# Dispersion relation for $f'$, the oscillator-strength sum rule and the shape of an absorption edge

## Definitions and result

An atom with $Z$ electrons is driven by a weak field along $x$, the real part of $E_0e^{-i\omega t}$. The field is taken as uniform over the atom (dipole approximation), and the electrons are non-relativistic. The scattering factor $f$ is the induced dipole moment divided by that of one free electron, $-e^2E/(m\omega^2)$. With this time convention

$$f(\omega)=Z+f'(\omega)-i f''(\omega).$$

The convention $e^{+i\omega t}$ gives the complex conjugate, $Z+f'+if''$. In both, $f''>0$ means absorption, and

$$f''(\omega)=\frac{\omega\,\sigma(\omega)}{4\pi r_e c},\qquad r_e=\frac{e^2}{4\pi\varepsilon_0mc^2},\tag{1}$$

where $\sigma$ is the photoabsorption cross section. Radiative corrections of higher order in $r_e$ are left out.

The results to be derived are

$$f'(\omega)=\frac{2}{\pi}\,\mathrm P\!\!\int_0^\infty\frac{\omega' f''(\omega')}{\omega^2-\omega'^2}\,d\omega',\tag{2}$$

$$\frac{2}{\pi}\int_0^\infty\frac{f''(\omega)}{\omega}\,d\omega=Z,\qquad Z+f'(0)=0,\tag{3}$$

and, for an upward step $\Delta$ of $f''$ at $\omega_K$,

$$f'(\omega)=\frac{\Delta}{\pi}\ln\left|1-\frac{\omega}{\omega_K}\right|+\text{regular terms}.\tag{4}$$

"Regular" means bounded near $\omega_K$. A core-hole width $\Gamma$ (full width at half maximum, as an angular frequency) replaces the logarithm by

$$\frac{\Delta}{2\pi}\ln\frac{(\omega-\omega_K)^2+\Gamma^2/4}{\omega_K^2}.\tag{5}$$

For the edge, both derivations split the spectrum as

$$f''(\omega)=\Delta\,\frac{\omega_K^2}{\omega^2}\,\theta(\omega-\omega_K)+s(\omega),\tag{6}$$

where $\theta$ is the unit step. The first term carries the whole step. The remainder $s$ is assumed Hölder continuous near $\omega_K$, that is, $|s(\omega)-s(\omega')|\le C|\omega-\omega'|^{\beta}$ with $0<\beta\le1$, and $s/\omega$ is assumed integrable. In the principal-value integral of $s$ the difference $s(\omega')-s(\omega)$ then makes the integrand near the pole no larger than a constant times $|\omega-\omega'|^{\beta-1}$, which is integrable. The contribution of $s$ to $f'$ is therefore regular.

## First derivation: causality and contour integration

**Response kernel.** Linearity and causality give the dipole moment

$$p(t)=\int_0^\infty\alpha(\tau)\,E(t-\tau)\,d\tau,\qquad \hat\alpha(\omega)=\int_0^\infty\alpha(\tau)e^{i\omega\tau}d\tau .$$

The definition of $f$ then reads $f(\omega)=-(m\omega^2/e^2)\,\hat\alpha(\omega)$.

The start of $\alpha$ follows from mechanics. A short field pulse with $\int E\,dt=J$ gives each electron the velocity $-eJ/m$ before it has moved. The dipole moment starts at zero and grows at the rate $Ze^2J/m$, so

$$\alpha(0)=0,\qquad \dot\alpha(0^+)=\frac{Ze^2}{m}.$$

Assume that $\alpha$ and $\dot\alpha$ vanish at long times and that $\ddot\alpha$ is absolutely integrable. Two integrations by parts give

$$\hat\alpha(\omega)=-\frac{1}{\omega^2}\left[\dot\alpha(0^+)+\int_0^\infty\ddot\alpha(\tau)e^{i\omega\tau}d\tau\right].$$

Multiplication by $-m\omega^2/e^2$ yields $f=Z+F$ with

$$F(\omega)=f'(\omega)-if''(\omega)=\frac{m}{e^2}\int_0^\infty\ddot\alpha(\tau)\,e^{i\omega\tau}\,d\tau.\tag{7}$$

Three properties follow from (7):

1. For $\mathrm{Im}\,\omega>0$ the exponential decays, so $F$ is analytic in the upper half-plane.
2. By the Riemann–Lebesgue lemma $F\to0$ as $|\omega|\to\infty$ in the closed upper half-plane.
3. Since $\alpha$ is real, $F(-\omega)=F(\omega)^*$ on the real axis. Hence $f'$ is even and $f''$ is odd.

**Absorption.** The mean absorbed power is $\tfrac12\omega E_0^2\,\mathrm{Im}\,\hat\alpha$, and the intensity is $\tfrac12\varepsilon_0cE_0^2$. With $\mathrm{Im}\,\hat\alpha=e^2f''/(m\omega^2)$ their ratio is $\sigma=e^2f''/(m\varepsilon_0c\,\omega)=4\pi r_ec f''/\omega$, which is (1).

**Dispersion relation.** Let $F$ be Hölder continuous near the real frequency $\omega$. Integrate $F(\omega')/(\omega'-\omega)$ along the real axis, passing above the pole on a small semicircle, and close the path by a large semicircle in the upper half-plane. The total vanishes by Cauchy's theorem. The large arc contributes zero in the limit by property 2, and the small clockwise arc contributes $-i\pi F(\omega)$. Thus

$$F(\omega)=\frac{1}{i\pi}\,\mathrm P\!\!\int_{-\infty}^{\infty}\frac{F(\omega')}{\omega'-\omega}\,d\omega'.$$

The real part, with $\mathrm{Im}\,F=-f''$, is

$$f'(\omega)=\frac1\pi\,\mathrm P\!\!\int_{-\infty}^{\infty}\frac{f''(\omega')}{\omega-\omega'}\,d\omega'.$$

The odd symmetry of $f''$ folds negative frequencies onto positive ones:

$$\frac{1}{\omega-\omega'}-\frac{1}{\omega+\omega'}=\frac{2\omega'}{\omega^2-\omega'^2}.$$

This gives (2).

**Sum rule.** At $\omega=0$ the integral in (7) is elementary:

$$F(0)=\frac{m}{e^2}\left[\dot\alpha(\infty)-\dot\alpha(0^+)\right]=-Z.$$

So $f'(0)=-Z$. If $f''/\omega$ is integrable at zero frequency, as it is when absorption starts at a finite threshold, (2) at $\omega=0$ gives $f'(0)=-(2/\pi)\int_0^\infty f''/\omega'\,d\omega'$. The two values of $f'(0)$ together are (3).

**Edge.** For the first term of (6), consider

$$F_K(z)=\frac{\Delta\,\omega_K^2}{\pi z^2}\,\ln\!\left(1-\frac{z^2}{\omega_K^2}\right)\tag{8}$$

with the principal logarithm. For $z$ in the upper half-plane, $z^2$ avoids the positive real axis, so the argument of the logarithm avoids its cut and $F_K$ is analytic. It tends to zero at infinity and has the finite limit $-\Delta/\pi$ at $z=0$. The singularities at $\pm\omega_K$ are logarithmic; small semicircles around them contribute nothing in the limit of zero radius. The contour argument therefore holds for $F_K$ at $\omega\neq\pm\omega_K$.

On the real axis with $0<\omega<\omega_K$, $F_K$ is real. For $\omega>\omega_K$, approached from above, the argument of the logarithm is negative with a vanishing negative imaginary part, and the logarithm has imaginary part $-\pi$. Hence $-\mathrm{Im}\,F_K=\Delta\,\omega_K^2/\omega^2$, the first term of (6). Its partner is the real part,

$$f'_K(\omega)=\frac{\Delta\,\omega_K^2}{\pi\omega^2}\ln\left|1-\frac{\omega^2}{\omega_K^2}\right|.\tag{9}$$

Factoring $1-\omega^2/\omega_K^2=(1-\omega/\omega_K)(1+\omega/\omega_K)$ shows that $f'_K-(\Delta/\pi)\ln|1-\omega/\omega_K|$ tends to $(\Delta/\pi)\ln2$ at the edge. This proves (4).

**Width.** Let the decay of the core hole multiply the K part of the kernel in (7) by $e^{-\Gamma\tau/2}$. This replaces $F_K(\omega)$ by $F_K(\omega+i\Gamma/2)$, which is again analytic and decaying in the upper half-plane. The factor $1-\omega/\omega_K$ becomes $(\omega_K-\omega-i\Gamma/2)/\omega_K$. The logarithm of its modulus gives (5), and its phase gives the absorption profile

$$f''_K\simeq\Delta\left[\frac12+\frac1\pi\arctan\frac{2(\omega-\omega_K)}{\Gamma}\right]$$

to leading order near the edge. At $\omega=\omega_K$, expansion of (8) in $\Gamma/\omega_K$ gives

$$f'_K(\omega_K)=\frac{\Delta}{\pi}\ln\frac{\Gamma}{\omega_K}+O\!\left(\frac{\Delta\,\Gamma}{\omega_K}\right).\tag{10}$$

## Second derivation: perturbation theory and a commutator

**Induced dipole moment.** Let $H$ be the atomic Hamiltonian with ground state $|0\rangle$, excited states $|s\rangle$ and transition frequencies $\omega_s>0$. Let $X=\sum_jx_j$ be the sum of the electron coordinates. The field adds the energy $eXE_0\cos\omega t$. With the ground-state energy as zero, the first-order amplitudes obey

$$i\hbar\,\dot b_s=\hbar\omega_sb_s+eE_0X_{s0}\cos\omega t .$$

The driven solution is

$$b_s=-\frac{eE_0X_{s0}}{2\hbar}\left[\frac{e^{-i\omega t}}{\omega_s-\omega}+\frac{e^{i\omega t}}{\omega_s+\omega}\right].$$

The induced moment $-2e\,\mathrm{Re}\sum_sX_{0s}b_s$ becomes

$$p(t)=\frac{e^2E_0}{m}\cos\omega t\sum_s\frac{g_s}{\omega_s^2-\omega^2},\qquad g_s=\frac{2m\omega_s}{\hbar}|X_{s0}|^2 .$$

Here $g_s$ is the oscillator strength. Division by the free-electron moment $-(e^2E_0/m\omega^2)\cos\omega t$ gives the in-phase scattering factor $\sum_sg_s\,\omega^2/(\omega^2-\omega_s^2)$.

For a continuum, $g_s$ becomes a density $g(\omega')$. Let the field be switched on as $e^{\eta t}$ with $\eta\to0^+$. The denominator becomes $\omega'^2-(\omega+i\eta)^2$, and the real part of its inverse tends to the principal value. Therefore

$$Z+f'(\omega)=\mathrm P\!\!\int_0^\infty g(\omega')\,\frac{\omega^2}{\omega^2-\omega'^2}\,d\omega'.\tag{11}$$

**Sum rule.** For potentials that depend on positions alone, the kinetic energy alone fails to commute with $X$. With the total momentum $P$ along $x$,

$$[H,X]=-\frac{i\hbar}{m}P,\qquad [X,[H,X]]=\frac{Z\hbar^2}{m}.$$

Insertion of the complete set of states into the ground-state expectation value gives

$$\langle0|[X,[H,X]]|0\rangle=2\sum_s\hbar\omega_s|X_{s0}|^2=\frac{\hbar^2}{m}\sum_sg_s .$$

Comparison yields the Thomas–Reiche–Kuhn rule

$$\int_0^\infty g(\omega')\,d\omega'=Z.\tag{12}$$

**Absorption.** Let $S(\omega')$ be the density of $|X_{s0}|^2$ per unit angular frequency, so that $g=2m\omega'S/\hbar$. After a time $t$ the resonant term gives the excitation probability

$$\frac{e^2E_0^2}{4\hbar^2}\int S(\omega')\,\frac{4\sin^2[(\omega'-\omega)t/2]}{(\omega'-\omega)^2}\,d\omega'\;\to\;\frac{\pi e^2E_0^2}{2\hbar^2}\,S(\omega)\,t ,$$

because the kernel has area $2\pi t$ and narrows as $t$ grows. The rate times $\hbar\omega$, divided by the intensity $\tfrac12\varepsilon_0cE_0^2$, is

$$\sigma(\omega)=\frac{\pi e^2\omega S}{\hbar\varepsilon_0c}=2\pi^2r_ec\,g(\omega).$$

Equation (1) turns this into

$$g(\omega)=\frac{2}{\pi}\,\frac{f''(\omega)}{\omega}.\tag{13}$$

**Dispersion relation.** Subtract (12) from (11) and use

$$\frac{\omega^2}{\omega^2-\omega'^2}-1=\frac{\omega'^2}{\omega^2-\omega'^2}.$$

With (13) the result is (2). Equations (12) and (13) together are the integral in (3). If absorption starts at a finite threshold, (11) vanishes at $\omega=0$, so $Z+f'(0)=0$.

**Edge.** Insert the first term of (6) into (2) and substitute $u=\omega'^2$:

$$f'_K(\omega)=\frac{\Delta\omega_K^2}{\pi}\,\mathrm P\!\!\int_{\omega_K^2}^\infty\frac{du}{u(\omega^2-u)}
=\frac{\Delta\omega_K^2}{\pi\omega^2}\left[\ln\left|\frac{u}{\omega^2-u}\right|\right]_{\omega_K^2}^{\infty}.$$

The upper limit gives zero. If $\omega>\omega_K$, the logarithms on the two sides of the pole cancel in the symmetric limit. The lower limit reproduces (9), and hence (4), by real integration.

**Width.** Let the core-hole decay spread the edge position by a Lorentzian of half width $\gamma=\Gamma/2$. With $\delta=\omega-\omega_K$, the logarithm in (4) is replaced by $J(\delta)-\ln\omega_K$, where

$$J(\delta)=\frac{\gamma}{\pi}\int_{-\infty}^\infty\frac{\ln|\delta-t|}{t^2+\gamma^2}\,dt .$$

Its derivative contains $1/[(t^2+\gamma^2)(\delta-t)]$, which splits into

$$\frac{1}{\delta^2+\gamma^2}\left[\frac{t+\delta}{t^2+\gamma^2}+\frac{1}{\delta-t}\right].$$

The terms $t/(t^2+\gamma^2)$ and $1/(\delta-t)$ together integrate to zero, and the rest gives $J'(\delta)=\delta/(\delta^2+\gamma^2)$. At $\delta=0$ the substitution $t=\gamma v$ leaves $J(0)=\ln\gamma$, since $\ln|v|/(1+v^2)$ integrates to zero under $v\to1/v$. Hence $J=\tfrac12\ln(\delta^2+\gamma^2)$, which is (5).

## What each route assumes

Both routes assume linear response, the dipole approximation, non-relativistic electrons and the lowest order in $r_e$. Both need a spectrum smooth enough at $\omega$ for the principal value to exist, and both use (6) at the edge.

| Step | Causality route | Perturbation route |
|---|---|---|
| Basis of (2) | Response follows the field; $F$ is analytic and decays in the upper half-plane | Complete set of states; field switched on slowly from the ground state |
| Source of $Z$ | Velocity of each electron just after a pulse | Double commutator with position-dependent potentials |
| Source of $f(0)=0$ | $\alpha$ and $\dot\alpha$ vanish at long times | No oscillator strength down to a finite threshold |
| Core-hole width | Exponential decay of the K kernel | Lorentzian spread of the edge position |

The first route needs no list of states. The second uses no contour integral and also shows that $f''\ge0$, because each $g_s$ is non-negative for an atom in its ground state.

## Evaluation for a model metal film

Consider a model film of a wiring metal, with parameters that are not those of a particular element. Its thickness is $d=$ 5000 nm. The transmission, extrapolated to the K edge, is given as $T_-=$ 0.86 from below and $T_+=$ 0.30 from above. Assumed parameters are the atomic density $n=$ 8 × 10²² $\mathrm{cm^{-3}}$, the edge energy $E_K=\hbar\omega_K=$ 9000 eV, the core-hole width $\hbar\Gamma=$ 1.5 eV and $Z=$ 29. The atoms are taken to absorb independently, with $T=e^{-n\sigma d}$.

With $\lambda_K=2\pi c/\omega_K$, equation (1) becomes $\sigma=2r_e\lambda_Kf''$ at the edge. The readings give

$$f''_-=\frac{\ln(1/T_-)}{2r_e\lambda_Knd},\qquad \Delta=\frac{\ln(T_-/T_+)}{2r_e\lambda_Knd}.$$

The values are $f''_-=$ 0.486 and $\Delta=$ 3.39.

The K term of (6) has the oscillator strength $g_K=\Delta/\pi=$ 1.08. The other electrons are modelled by $s=f''_-E_K^2/E^2$ above a single effective threshold $E_L$, and by zero below it. The sum rule fixes this threshold:

$$Z=\frac{\Delta}{\pi}+\frac{f''_-E_K^2}{\pi E_L^2}\quad\Rightarrow\quad E_L=E_K\sqrt{\frac{f''_-}{\pi Z-\Delta}} .$$

This gives $E_L=$ 670 eV. By (9), applied to the step at $E_L$, the whole model has

$$f'(E)=\mathrm{Re}\,F_K\!\left(\frac{E}{\hbar}+\frac{i\Gamma}{2}\right)+\frac{f''_-E_K^2}{\pi E^2}\ln\left|\frac{E^2}{E_L^2}-1\right| .$$

| $E-E_K$ (eV) | $f'$ | $f''$ |
|---|---|---|
| −100 | -3.39 | 0.50 |
| −10 | -5.80 | 0.57 |
| 0 | -8.59 | 2.18 |
| 10 | -5.78 | 3.79 |
| 100 | -3.23 | 3.78 |

Among the listed energies $f'$ is lowest at the edge. By the leading term of (10), halving $\Gamma$ lowers $f'$ there by $(\Delta/\pi)\ln2=$ 0.748.

The dip of $f'$ is nearly symmetric about the K edge, whereas $f''$ rises there in a smooth step. Both curves are calculated for the model film with $\hbar\Gamma=$ 1.5 eV.

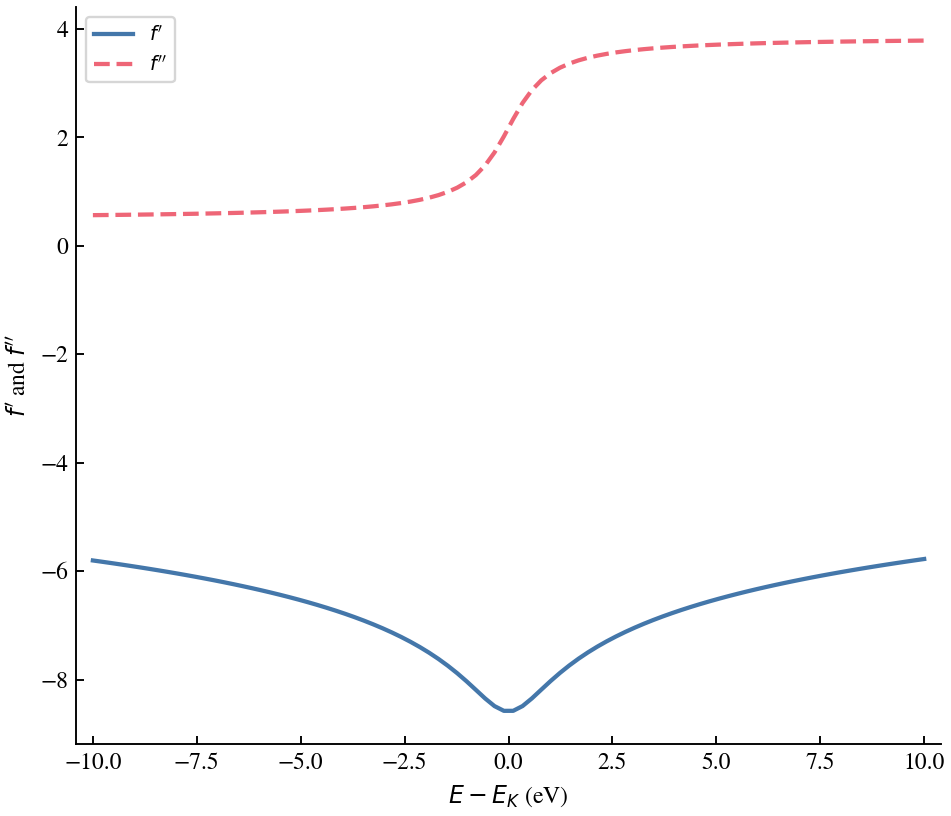

The sum rule was applied to the spectrum before broadening. The shift $\omega\to\omega+i\Gamma/2$ changes $F_K(0)$ from $-g_K$ to $-g_K[1-\Gamma^2/(8\omega_K^2)]$ to leading order, a change of 3.7 × 10⁻⁹ electrons in this model.